# From free rotation to vibration

Let an Al(CH₃)₃ group turn about its threefold axis in the potential $V(\varphi)=\tfrac{V_0}{2}(1-\cos 3\varphi)$. Its rotational constant $B=\hbar^2/2I$, with $I$ the moment of inertia, stays fixed, using a rough geometry of three point-mass methyls. Matching the well bottom to a parabola gives the harmonic wavenumber $\nu$ through $V_0=\nu^2/9B$. Moving right therefore means raising the barrier. The solid curves are numerically computed levels of this model; $n$ counts the nodes within one well. Only a few levels, all even and threefold-symmetric, are drawn.

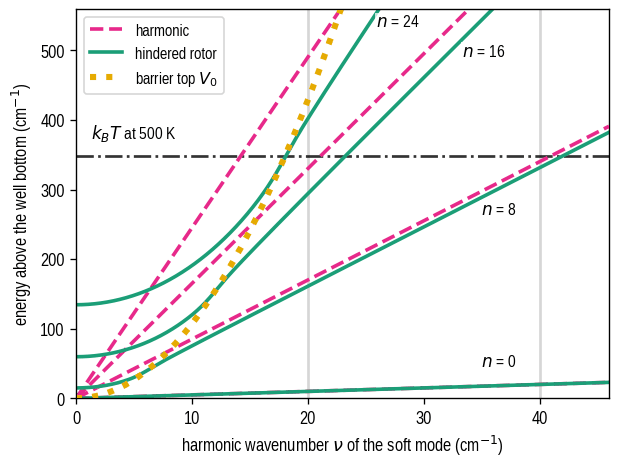

## The two ends

**Left edge: no barrier.** The states are $\cos m\varphi$, with $m=3n/2$, and their energies are $Bm^2$. The upper three solid curves therefore start at heights in the ratio 1 : 4 : 9. The highest, $n=24$, has $m=36$ and starts near 135 cm⁻¹, so $B\approx135/36^2\approx0.10$ cm⁻¹. The dashed harmonic levels all start at zero: a flattened parabola lets the motion spread without limit, whereas a ring has a fixed circumference.

**A low barrier.** A fast rotor passes over hills and valleys almost evenly and feels the mean potential, $V_0/2$. Follow $n=24$ out to $\nu=5$: it has climbed about half as far as the dotted curve.

**Far right: a deep well.** The group now oscillates, and each level rises with the harmonic slope $n+\tfrac12$. Yet the solid line for $n=8$ runs below its dashed partner at a nearly constant distance. The leading correction to the parabola is proportional to $-V_0\varphi^4$. Since $V_0\propto\nu^2$ and the mean square angle scales as $1/\nu$, the two dependences cancel. The shift grows roughly as $n^2$, which is why the gap is wider for $n=16$ and invisible for $n=0$.

## The changeover

Each solid curve changes character around its meeting with the dotted barrier top. Mark these three meetings and compare their positions along the horizontal axis: they are almost equally spaced, although the barrier grows quadratically.

The reason is a count of states. The number of levels a well holds is roughly its area in phase space divided by $h$. The angular width is fixed, while the largest angular momentum scales as $\sqrt{V_0/B}$, hence as $\nu$. Each further eight levels therefore need the same increase in $\nu$. From the $n=24$ meeting, near 18 cm⁻¹, proportionality gives about $24\times20/18\approx27$ levels below the barrier at $\nu=20$ cm⁻¹.

Temperature adds the last line. On the vertical line at 20 cm⁻¹, compare the dotted curve with $k_BT$: their ratio gives a Boltzmann factor $e^{-V_0/k_BT}$ of roughly 0.3 at the barrier top. At 40 cm⁻¹ the barrier is four times higher, beyond the frame, and the factor becomes its fourth power, below 0.01. Doubling $\nu$ thus takes the group from frequent excursions into the changeover region to motion mostly within a well.